# Sidewall angle and lift-off undercut from absorption: an inverse problem

A diazonaphthoquinone–novolac reversal resist of thickness $d$ = 1400 nm is exposed at 365 nm through a mask opening of width $W_m$ = 5000 nm. The exposed stripe stays on the wafer after reversal bake, flood exposure and development. Its width is read from cross-sections at the top surface ($T$) and at the substrate ($B$) for five doses $D$. From these widths we infer the absorption coefficient of the resist, the steepness of the optical image, the threshold dose and the sidewall angle, each with its error.

## The data

All data are made for the exercise and rounded as readings would be. Doses are in J/m², where 10 J/m² equal 1 mJ/cm².

| $i$ | $D_i$ (J/m²) | $T_i$ (nm) | $B_i$ (nm) |
|---|---|---|---|
| 1 | 1000 | 5170 | 4550 |
| 2 | 1200 | 5290 | 4670 |
| 3 | 1450 | 5450 | 4810 |
| 4 | 1750 | 5580 | 4970 |
| 5 | 2100 | 5710 | 5090 |

Each width has a standard uncertainty $\sigma$ = 10 nm, rounding included, and the ten errors are independent. The thickness has an independent standard uncertainty $\sigma_d$ = 20 nm. The mask width and the dose ratios are taken as free of error. Every "±" below means one standard uncertainty.

## Premises and conventions

- Depth $z$ runs from the top surface ($z=0$) to the substrate ($z=d$).
- $x$ is the distance from the mask edge, positive outwards, away from the middle of the stripe. The two edges of the stripe are mirror images.
- The patterned exposure deposits the dose $E(x,z)=E_0(x)\,e^{-\alpha z}$ with $E_0(x)=D f(x)$. Here $f$ is the relative image, which falls outwards, and $\alpha$ is the absorption coefficient to base $e$. It is constant in depth and during exposure, and no light returns from the substrate.
- The bake makes resist insoluble where $E\ge E_{th}$. The flood exposure makes the rest soluble at every depth, and the developer removes that rest completely.
- Over the range of edge positions in the data, $f(x)=f_0e^{-gx}$ with a constant log-slope $g=-d\ln f/dx>0$.

## From dose to sidewall

The edge is the curve on which the dose equals the threshold:

$$\ln E_0(x)-\alpha z=\ln E_{th}.$$

Differentiating along this curve gives $dz/dx=(1/\alpha)\,d\ln E_0/dx$. The acute angle $\theta$ between the edge and the substrate therefore obeys

$$\tan\theta=\frac{|d\ln E_0/dx|}{\alpha}=\frac{g}{\alpha}.$$

The first equality holds locally for any smooth image. The second uses the constant log-slope, which makes the sidewall straight.

The tone decides on which side of this edge the resist lies. The dose falls with depth, so the region above threshold is wider at the top than at the substrate.

- **Positive tone.** The region above threshold is dissolved. The remaining resist lies outside it, is wider at its foot than at its top, and has the interior angle $\theta$.
- **Image reversal.** The region above threshold remains. The resist is wider at its top than at its foot and has the interior angle $\pi-\theta$. This is the undercut.

## Which parameters the widths contain

Insert the log-linear image into the edge condition and define $D_c=E_{th}/f_0$:

$$x_e(z)=\frac{\ln(D/D_c)-\alpha z}{g}.$$

The stripe has two edges, so its widths are

$$T=W_m+\frac{2}{g}\ln\frac{D}{D_c},\qquad B=T-\frac{2\alpha d}{g}.$$

$D_c$ is thus the dose at which the top width equals the mask width. The threshold $E_{th}$ and the image value $f_0$ enter through their ratio, so these widths cannot separate them.

A cross-section at one dose gives $T-B=2\alpha d/g$. Multiplying $\alpha$ and $g$ by the same factor leaves this difference unchanged, so one section fixes the ratio $\alpha/g$, and with it the angle, but neither parameter alone. The dose series supplies the missing relation, because the widths grow with $\ln D$ at the rate $2/g$.

## Least-squares solution

Two combinations make the problem linear:

$$b=\frac{2}{g},\qquad w=\frac{2\alpha d}{g}.$$

Let $n=5$ be the number of doses. Measure each dose from the geometric mean $D_r$ of the series, and write

$$L_i=\ln\frac{D_i}{D_r},\qquad \sum_i L_i=0,\qquad S=\sum_i L_i^2.$$

The model then reads $T_i=A+bL_i$ and $B_i=A-w+bL_i$, where $A$ is the top width at dose $D_r$. All widths have the same uncertainty, so we minimise

$$Q=\sum_i\left[(T_i-A-bL_i)^2+(B_i-A+w-bL_i)^2\right].$$

Setting the derivatives with respect to $A$, $w$ and $b$ to zero, and using $\sum L_i=0$, gives

$$A=\bar T,\qquad w=\bar T-\bar B,\qquad b=\frac{\sum_i L_i(T_i+B_i)}{2S},$$

where a bar denotes the mean over the five doses. The data yield:

- $D_r$ = 1449 J/m² and $S$ = 0.346
- $A$ = 5440 nm
- $w$ = 622 nm
- $b$ = 739 nm

The physical parameters follow by inverting the definitions:

$$g=\frac{2}{b},\qquad \alpha=\frac{w}{b\,d},\qquad \tan\theta=\frac{2d}{w},\qquad \ln\frac{D_c}{D_r}=\frac{W_m-A}{b}.$$

The slope $b$ has dropped out of $\tan\theta$, in agreement with the statement that one section fixes the angle.

Two parallel straight lines follow the measured top and base widths when the dose is drawn on a logarithmic axis. They are the fitted model with the common slope $b$ = 739 nm and the vertical separation $w$ = 622 nm. Extended below the lowest dose of the series, the top line meets the mask width $W_m$ = 5000 nm at $D_c$ = 799 J/m².

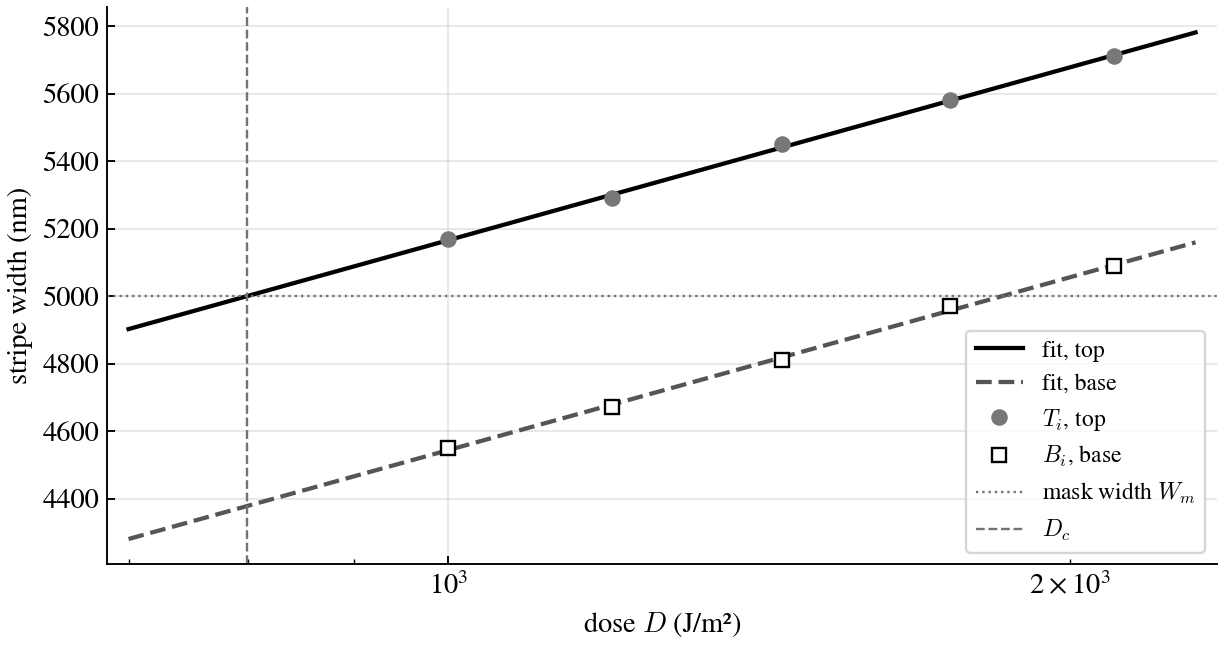

## How the errors carry through

### Errors of the fitted quantities

$A$, $w$ and $b$ are linear in the widths, so their variances are sums of squared coefficients times $\sigma^2$:

$$\sigma_A^2=\frac{\sigma^2}{n},\qquad \sigma_w^2=\frac{2\sigma^2}{n},\qquad \sigma_b^2=\frac{\sigma^2}{2S}.$$

The covariance of $w$ and $b$ vanishes, because $w$ contains the differences $T_i-B_i$ and $b$ the sums $T_i+B_i$. The covariance of $A$ and $b$ is proportional to $\sum L_i$ and vanishes too. Numerically, $\sigma_w$ = 6.3 nm and $\sigma_b$ = 12.0 nm.

### Errors of the physical parameters

To first order in the errors, $\ln\alpha=\ln w-\ln b-\ln d$ gives

$$\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_d}{d}\right)^2,\qquad \frac{\sigma_g}{g}=\frac{\sigma_b}{b}.$$

For the angle, $d\theta=\cos^2\theta\;d(\tan\theta)=\sin\theta\cos\theta\;d(\ln\tan\theta)$. Hence, in radians,

$$\sigma_\theta=\sin\theta\cos\theta\,\sqrt{\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_d}{d}\right)^2}.$$

For the threshold dose put $\lambda_c=\ln(D_c/D_r)$. Differentiating $\lambda_c=(W_m-A)/b$ gives $d\lambda_c=-(dA+\lambda_c\,db)/b$, so

$$\frac{\sigma_{D_c}}{D_c}=\frac{\sqrt{\sigma_A^2+\lambda_c^2\sigma_b^2}}{b}.$$

### Inferred values

| Quantity | Value | Standard uncertainty |
|---|---|---|
| absorption coefficient $\alpha$ (µm⁻¹) | 0.601 | 0.014 |
| log-slope $g$ (µm⁻¹) | 2.71 | 0.044 |
| edge angle $\theta$ (degrees) | 77.5 | 0.2 |
| interior angle $\pi-\theta$ (degrees) | 102.5 | 0.2 |
| threshold dose $D_c$ (J/m²) | 799 | 9.1 |

The relative error of $\alpha$ is 2.4 %. Its three sources contribute as follows:

| Source | Relative error (%) | Share of the variance of $\alpha$ (%) |
|---|---|---|
| width difference $w$ | 1.0 | 18 |
| dose slope $b$ | 1.6 | 46 |
| thickness $d$ | 1.4 | 36 |

The dose slope is the largest source. Its variance falls as $1/S$, so a series with every $L_i$ doubled would halve $\sigma_b$. With the same $\sigma$ and a log-linear image over the wider range, the relative error of $\alpha$ would then be 1.9 %.

### Correlated errors

Both $\alpha$ and $g$ are proportional to $1/b$, so a wrong slope moves them together. The covariance of $\ln\alpha$ and $\ln g$ is $(\sigma_b/b)^2$, and their correlation coefficient is

$$\rho=\frac{\sigma_b/b}{\sigma_\alpha/\alpha},$$

which is 0.68 here. Anyone who computes $\tan\theta=g/\alpha$ from the table must include this correlation. The variance of $\ln(g/\alpha)$ is

$$\left(\frac{\sigma_g}{g}\right)^2+\left(\frac{\sigma_\alpha}{\alpha}\right)^2-2\left(\frac{\sigma_b}{b}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\left(\frac{\sigma_d}{d}\right)^2,$$

the same expression as in $\sigma_\theta$. Treating $g$ and $\alpha$ as independent would give a relative error of $\tan\theta$ of 2.9 % instead of the correct 1.8 %.

## Do the data support the model?

The residuals, measured minus fitted width, are:

| $i$ | top (nm) | base (nm) |
|---|---|---|
| 1 | 4.2 | 6.2 |
| 2 | -10.5 | -8.5 |
| 3 | 9.6 | -8.4 |
| 4 | 0.7 | 12.7 |
| 5 | -4.0 | -2.0 |

Their squares, divided by $\sigma^2$, add up to $\chi^2$ = 5.8. Ten widths minus three fitted parameters leave 7 degrees of freedom, which is also the expected value of $\chi^2$. The scatter is thus compatible with the stated $\sigma$.

A second check uses the fact that top and base edges lie at different $x$. Separate fits give slopes of 736 nm for the top widths and 742 nm for the base widths. Their difference has the standard uncertainty $\sigma\sqrt{2/S}$ = 24 nm and is smaller than that. Within this error the log-slope is the same in both ranges.

Between the ranges lies a gap, since the largest base width is smaller than the smallest top width. To see what the gap can do, let the log-slope depend on position, $G(x)=-d\ln f/dx$. Subtracting the edge conditions at the top, $x_t$, and at the base, $x_b$, gives

$$\alpha d=\int_{x_b}^{x_t}G(x)\,dx.$$

Each of these intervals contains the whole gap. If $G$ equals $g$ outside the gap and $(1+\kappa)g$ inside it, $\alpha$ changes by the relative amount $\kappa$ times the ratio of the gap to $x_t-x_b=w/2$. This ratio is 0.13. A deviation of $\kappa=1/10$ would therefore shift $\alpha$ by 1.3 %.

## Errors shared by all readings

Averaging does not reduce an error common to all readings. The formulas show where each one goes.

- **Dose scale.** If every dose is multiplied by $1+\eta$, $D_r$ scales alike and the $L_i$ stay the same. Then $\alpha$, $g$ and $\theta$ are unchanged, and $D_c$ is multiplied by $1+\eta$.
- **Lateral magnification.** If every measured width is multiplied by $1+m$, so are $w$ and $b$. At fixed $d$, their ratio and $\alpha$ are unchanged, while $g$ and $\tan\theta$ are divided by $1+m$.
- **Offset of all widths.** Adding $\delta$ to every $T_i$ and $B_i$ leaves $w$ and $b$ unchanged. $D_c$ is multiplied by $e^{-\delta/b}$.
- **Offset of the top widths alone.** Adding $\delta$ to every $T_i$ changes $w$ by $\delta$ and $\alpha$ by the relative amount $\delta/w$. For $\delta=\sigma$ this is 1.6 %, larger than the random part $\sigma_w/w$ by the factor $\sqrt{n/2}$.

## Using the result

### Dose for a foot on target

The base width equals the mask width at the dose $D_f=D_c\,e^{\alpha d}$, or

$$\lambda_f=\ln\frac{D_f}{D_r}=\frac{W_m-\bar B}{b}.$$

The result is $D_f$ = 1854 J/m², between the fourth and fifth doses of the series. Its error follows from the formula for $D_c$ with $\bar B$ in place of $A$ and $\lambda_f$ in place of $\lambda_c$, and is 13 J/m². The relative error is smaller than that of $D_c$ because $|\lambda_f|<|\lambda_c|$.

### Shadow for lift-off

The top edge overhangs the foot by $u=w/2$ = 311 nm. Let metal atoms arrive on straight paths, and let the growing film leave the shadowing edge unchanged. A path tilted by $\psi$ from the normal, towards the foot, that just passes the top edge reaches the substrate at a distance

$$s=u-d\tan\psi$$

from the foot. The foot and the whole straight sidewall stay bare as long as $\tan\psi<u/d=\cot\theta$, that is, $\psi<\pi/2-\theta$. The limit is 12.5° ± 0.2°.

For a chosen tilt of 5° the bare gap is $s$ = 189 nm. Since $w$ and $d$ have independent errors, its standard uncertainty is

$$\sigma_s=\sqrt{\frac{\sigma_w^2}{4}+\sigma_d^2\tan^2\psi},$$

which gives 3.6 nm. The metal film and the resist foot are then separated by bare substrate.